# Appendix: Oxygen non-stoichiometry of a perovskite with itinerant electrons

The crystal La$_{1-x}$Sr$_x$CoO$_{3-\delta}$ exchanges oxygen with a gas. This appendix derives the relation between the vacancy content $\delta$, the temperature $T$ and the oxygen chemical potential for electrons that fill a rigid band with a constant density of states (the Lankhorst model). It then derives the corresponding relation for localized electrons, and ends with an illustration for a model crystal of composition La$_{0.6}$Sr$_{0.4}$CoO$_{3-\delta}$.

## 1. Premises and conventions

Extensive quantities of the crystal are given per formula unit, and energies are given per particle. The Boltzmann constant is $k$. The strontium content $x$ is fixed. The premises are as follows.

1. **Formal charges.** La, Sr and O carry the charges $+3$, $+2$ and $-2$, and the crystal is neutral. An oxygen atom that leaves the crystal leaves behind one vacancy and two electrons.
2. **Rigid band.** These electrons enter a band whose density of states $g$, counted per formula unit and for both spins, does not depend on energy, $\delta$ or $T$. It is constant between the reference level $\varepsilon_0$ defined below and the Fermi level, and also wherever the Fermi function differs from its zero-temperature step. The level $\varepsilon_0$ does not depend on $\delta$ or $T$.
3. **Random vacancies.** There are three equivalent oxygen sites per formula unit, and all arrangements of the vacancies over them have the same energy.
4. **Linear lattice term.** Apart from the band energy and the configurational entropy, the Gibbs energy of the crystal is $G_0(T)+\delta\,G_V(T)$. It is taken as independent of pressure.
5. **Ideal gas.** The gas has the chemical potential $\mu_{\mathrm{O_2}}=\mu^\circ(T)+kT\ln(p/p^\circ)$, where $p$ is the oxygen partial pressure and $p^\circ=1$ bar.

The oxygen potential is measured from the standard gas at the same temperature:

$$\Delta\mu\equiv\mu_{\mathrm{O_2}}-\mu^\circ(T)=kT\ln\frac{p}{p^\circ}. \tag{1}$$

## 2. Electron count and Fermi level

Neutrality fixes the formal charge $q$ of cobalt:

$$q=2(3-\delta)-3(1-x)-2x=3+x-2\delta .$$

The reference for counting electrons is $q=3$, which is reached at $x=\delta=0$. A lower cobalt charge means additional electrons, so the electron count relative to the reference is

$$n=3-q=2\delta-x. \tag{2}$$

A negative $n$ means that electrons are missing from the reference filling. Each strontium ion removes one electron, and each vacancy returns two.

Let $\varepsilon_0$ be the Fermi level at $n=0$. At zero temperature the $n$ electrons occupy the states between $\varepsilon_0$ and the Fermi level $\varepsilon_F$. Since $g$ is constant, $n=g(\varepsilon_F-\varepsilon_0)$, and therefore

$$\varepsilon_F=\varepsilon_0+\frac{n}{g}. \tag{3}$$

The band energy relative to the reference filling is

$$U_0(n)=\int_{\varepsilon_0}^{\varepsilon_0+n/g} g\,\varepsilon\,d\varepsilon
=\varepsilon_0 n+\frac{n^2}{2g}. \tag{4}$$

For negative $n$ the reversed limits of the integral give the correct sign. Differentiation returns $dU_0/dn=\varepsilon_F$, as it must for an electron added at the Fermi level.

## 3. Thermal free energy of the electrons

At finite temperature the occupation of a state at energy $\mu_e+u$ is

$$f(u)=\frac{1}{e^{u/kT}+1},\qquad f(u)=1-f(-u),$$

where $\mu_e$ is the electron chemical potential. Put $\mu_e=\varepsilon_F$. By the second relation, the occupation gained at a distance $u$ above $\varepsilon_F$ equals the occupation lost at the same distance below it. With a constant $g$ the total number of electrons is therefore unchanged. Because the number of electrons increases strictly with $\mu_e$, this is the one solution at fixed $n$. Thus $\mu_e=\varepsilon_F$ at every temperature covered by the premises.

The thermal energy has two equal parts, one from electrons above $\varepsilon_F$ and one from empty states below it:

$$U_{\rm th}=2g\int_0^\infty\frac{u\,du}{e^{u/kT}+1}
=2g(kT)^2\,\frac{\pi^2}{12}=\frac{\pi^2}{6}\,g(kT)^2. \tag{5}$$

The heat capacity at fixed $n$ is $C=dU_{\rm th}/dT=\pi^2gk^2T/3$. The step-like filling at zero temperature is a single arrangement and has no entropy. Integration of $C/T$ from zero temperature gives

$$S_{\rm el}=\frac{\pi^2}{3}\,g k^2T. \tag{6}$$

The electronic free energy $F_{\rm el}=U_0+U_{\rm th}-TS_{\rm el}$ becomes

$$F_{\rm el}=\varepsilon_0 n+\frac{n^2}{2g}-\frac{\pi^2}{6}\,g(kT)^2. \tag{7}$$

The electrons do have an entropy, but it does not depend on $n$. It therefore does not change when oxygen is exchanged.

## 4. Configurational entropy of the vacancies

A crystal of $N$ formula units has $3N$ oxygen sites and $N\delta$ vacancies. The number of arrangements is

$$W=\frac{(3N)!}{(N\delta)!\,[N(3-\delta)]!}.$$

For large $N$, Stirling's formula $\ln M!=M\ln M-M+O(\ln M)$ applies to each factorial. The terms linear in $M$ cancel because $3N=N\delta+N(3-\delta)$, and the terms in $\ln N$ cancel for the same reason. Per formula unit there remains

$$\sigma(\delta)\equiv\lim_{N\to\infty}\frac{\ln W}{N}
=3\ln3-\delta\ln\delta-(3-\delta)\ln(3-\delta). \tag{8}$$

The configurational entropy is $k\sigma$, and its derivative follows from

$$\frac{d\sigma}{d\delta}=-\ln\delta-1+\ln(3-\delta)+1=-\ln\frac{\delta}{3-\delta}. \tag{9}$$

## 5. The oxygen potential

Premise 4 together with equations (2), (7) and (8) gives the Gibbs energy per formula unit:

$$G=G_0+\delta G_V+\varepsilon_0(2\delta-x)+\frac{(2\delta-x)^2}{2g}-\frac{\pi^2}{6}g(kT)^2-kT\sigma(\delta). \tag{10}$$

The crystal contains $N_{\rm O}=N(3-\delta)$ oxygen atoms. At fixed $N$, $dN_{\rm O}=-N\,d\delta$, so the chemical potential of an oxygen atom in the crystal is

$$\mu_{\rm O}=\left(\frac{\partial (NG)}{\partial N_{\rm O}}\right)_{N,T}=-\frac{\partial G}{\partial\delta}. \tag{11}$$

In the derivative of the band energy, each vacancy counts two electrons:

$$\frac{\partial}{\partial\delta}\,\frac{(2\delta-x)^2}{2g}=\frac{2(2\delta-x)}{g}.$$

Together with equation (9) this yields

$$\frac{\partial G}{\partial\delta}=G_V+2\varepsilon_0+\frac{2(2\delta-x)}{g}+kT\ln\frac{\delta}{3-\delta}. \tag{12}$$

Equilibrium with the gas requires $\mu_{\mathrm{O_2}}=2\mu_{\rm O}$. Subtraction of $\mu^\circ$ gives

$$\Delta\mu=\bigl[-2G_V(T)-4\varepsilon_0-\mu^\circ(T)\bigr]-\frac{4(2\delta-x)}{g}-2kT\ln\frac{\delta}{3-\delta}.$$

The bracket does not depend on $\delta$. As a last premise, it is taken as linear in $T$ over the temperature interval considered, and is written $E_{\rm ox}-TS_{\rm ox}$ with constants $E_{\rm ox}$ and $S_{\rm ox}$. The result is

$$\boxed{\;\Delta\mu=E_{\rm ox}-TS_{\rm ox}-\frac{4(2\delta-x)}{g}-2kT\ln\frac{\delta}{3-\delta}\;} \tag{13}$$

For molar quantities, $k$ is replaced by the gas constant $R$, $E_{\rm ox}$ and $S_{\rm ox}$ are taken per mole of O$_2$, and $g$ is expressed in states per formula unit and per unit of molar energy. The form of the equation stays the same.

The factor 4 has a direct meaning. Incorporation of one O$_2$ molecule fills two vacancies and takes four electrons from the Fermi level. By equation (3), that level lies at a distance $(2\delta-x)/g$ from $\varepsilon_0$.

## 6. Partial enthalpy and partial entropy

The partial quantities refer to one O$_2$ molecule incorporated at fixed $\delta$, relative to the standard gas. The Gibbs–Helmholtz relation gives the enthalpy:

$$\Delta h=-T^2\left(\frac{\partial(\Delta\mu/T)}{\partial T}\right)_\delta
=E_{\rm ox}-\frac{4(2\delta-x)}{g}. \tag{14}$$

The entropy is

$$\Delta s=-\left(\frac{\partial\Delta\mu}{\partial T}\right)_\delta
=S_{\rm ox}+2k\ln\frac{\delta}{3-\delta}. \tag{15}$$

The enthalpy is linear in the electron count, with slope $-4/g$ in $n$ and $-8/g$ in $\delta$. As vacancies accumulate, the Fermi level rises and $\Delta h$ falls. The composition dependence of the entropy comes from the vacancies alone.

## 7. Dependence on pressure

Differentiation of equation (13) at fixed temperature gives

$$\left(\frac{\partial\Delta\mu}{\partial\delta}\right)_T=-\frac{8}{g}-\frac{6kT}{\delta(3-\delta)}. \tag{16}$$

Both terms are negative for $0<\delta<3$. Hence $\Delta\mu$ falls strictly with $\delta$, and a given pressure and temperature admit at most one vacancy content. Insertion of $d\Delta\mu=kT\,d\ln p$ and $d\delta=\delta\,d\ln\delta$ turns equation (16) into a local exponent:

$$m\equiv\left(\frac{\partial\ln\delta}{\partial\ln p}\right)_T=-\left[\frac{8\delta}{gkT}+\frac{6}{3-\delta}\right]^{-1}. \tag{17}$$

For $\delta\to0$ at fixed $T$ the exponent tends to $-1/2$. At finite $\delta$ the bracket exceeds 2, so the magnitude of the exponent is below $1/2$.

## 8. Comparison with localized electrons

In the small-polaron model, premise 2 is replaced. The missing electrons are holes localized on cobalt sites, with at most one hole per site. Their number per formula unit is

$$\eta=x-2\delta,\qquad 0<\eta<1.$$

All arrangements of the holes have the same energy, are independent of the vacancy arrangement, and contribute an electronic energy linear in $\eta$. The number of ways to place $N\eta$ holes on $N$ sites gives, by the same use of Stirling's formula,

$$\sigma_{\rm p}=-\eta\ln\eta-(1-\eta)\ln(1-\eta). \tag{18}$$

Since $d\eta/d\delta=-2$,

$$\frac{d\sigma_{\rm p}}{d\delta}=-2\ln\frac{1-\eta}{\eta}.$$

The Gibbs energy contains $-kT\sigma_{\rm p}$, and $\mu_{\mathrm{O_2}}=-2\,\partial G/\partial\delta$. The oxygen potential therefore acquires the term $2kT\,d\sigma_{\rm p}/d\delta$:

$$\Delta\mu_{\rm p}=E_{\rm p}-TS_{\rm p}-2kT\ln\frac{\delta}{3-\delta}-4kT\ln\frac{1-\eta}{\eta}. \tag{19}$$

Here $E_{\rm p}$ and $S_{\rm p}$ are the constants of the linear terms, introduced as in Section 5. Division by $2kT$ and exponentiation give a mass-action law:

$$\left(\frac{p}{p^\circ}\right)^{1/2}\frac{\delta\,(1-\eta)^2}{(3-\delta)\,\eta^2}=\exp\frac{E_{\rm p}-TS_{\rm p}}{2kT}. \tag{20}$$

The same operations on equation (13) give

$$\left(\frac{p}{p^\circ}\right)^{1/2}\frac{\delta}{3-\delta}=\exp\left[\frac{E_{\rm ox}-TS_{\rm ox}}{2kT}-\frac{2(2\delta-x)}{gkT}\right]. \tag{21}$$

The electrons thus enter the two models in different ways. In equation (20) they appear as concentrations on the left. In equation (21) they appear as an energy in the exponent.

Two consequences distinguish the models.

- **Lines at fixed $\delta$.** Both models make $\Delta\mu$ a linear function of $T$ at fixed $\delta$. Extrapolated to $T=0$, the lines of the polaron model meet at the common value $E_{\rm p}$. Those of the band model end at the $\delta$-dependent values of equation (14).
- **The composition $\delta=x/2$.** As $\delta$ approaches $x/2$ from below, $\eta\to0$ and $\Delta\mu_{\rm p}\to-\infty$, so the polaron model as stated reaches this composition at no finite pressure. In the band model $n$ passes through zero there, the electronic term vanishes, and $\Delta\mu$ stays finite.

## 9. Numerical illustration

The model crystal has the composition La$_{0.6}$Sr$_{0.4}$CoO$_{3-\delta}$, so $x$ = 0.4. It is held at 1000 K in a gas with $p/p^\circ$ = 0.01. Three parameters are assumed: a density of states $g$ = 2 eV$^{-1}$ per formula unit, $E_{\rm ox}$ = −2.4 eV and $S_{\rm ox}$ = −1 meV/K, the last two per O$_2$ molecule. The results below belong to this model.

The gas fixes the left side of equation (13) at $kT\ln(p/p^\circ)$ = −0.397 eV. Numerical solution for the vacancy content gives

$\delta$ = 0.0961.

The electron count is then $n=2\delta-x$ = −0.208, and the Fermi level is displaced from $\varepsilon_0$ by $n/g$ = −0.104 eV. The terms of equation (13) are:

| Term | Value (eV per O$_2$) |
|---|---:|
| $E_{\rm ox}-TS_{\rm ox}$ | −1.40 |
| $-4(2\delta-x)/g$ | 0.416 |
| $-2kT\ln[\delta/(3-\delta)]$ | 0.587 |
| Sum, $\Delta\mu$ | −0.397 |

Equations (14) and (15) give $\Delta h$ = −1.98 eV and $\Delta s$ = −1.59 meV/K per O$_2$ molecule. The local exponent of equation (17) is $m$ = −0.153.

If the same number of missing electrons were localized as small polarons, their configurational entropy would add $4k\ln[(1-\eta)/\eta]$ = 0.461 meV/K to the partial entropy, with $\eta=-n$. In the band model this contribution is zero.

At the same temperature, the band model reaches $\delta=x/2$ = 0.2 at $p/p^\circ$ = 1.72 × 10⁻⁵, where the electronic term of equation (13) vanishes.

Toward low pressure, the vacancy content of the band model rises through $\delta=x/2$, whereas that of the polaron model levels off below this composition. The curves show $\delta$ against $p/p^\circ$ from equations (13) and (19) at $T$ = 1000 K and $x$ = 0.4, with $g$, $E_{\rm ox}$ and $S_{\rm ox}$ as assumed above. The constant $E_{\rm p}-TS_{\rm p}$ is chosen so that the two models agree at $p/p^\circ$ = 0.01.

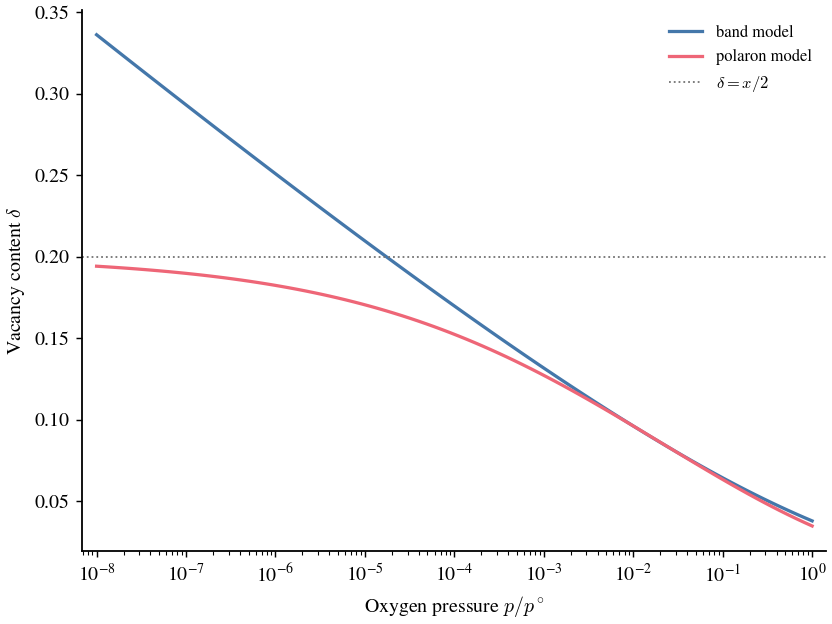

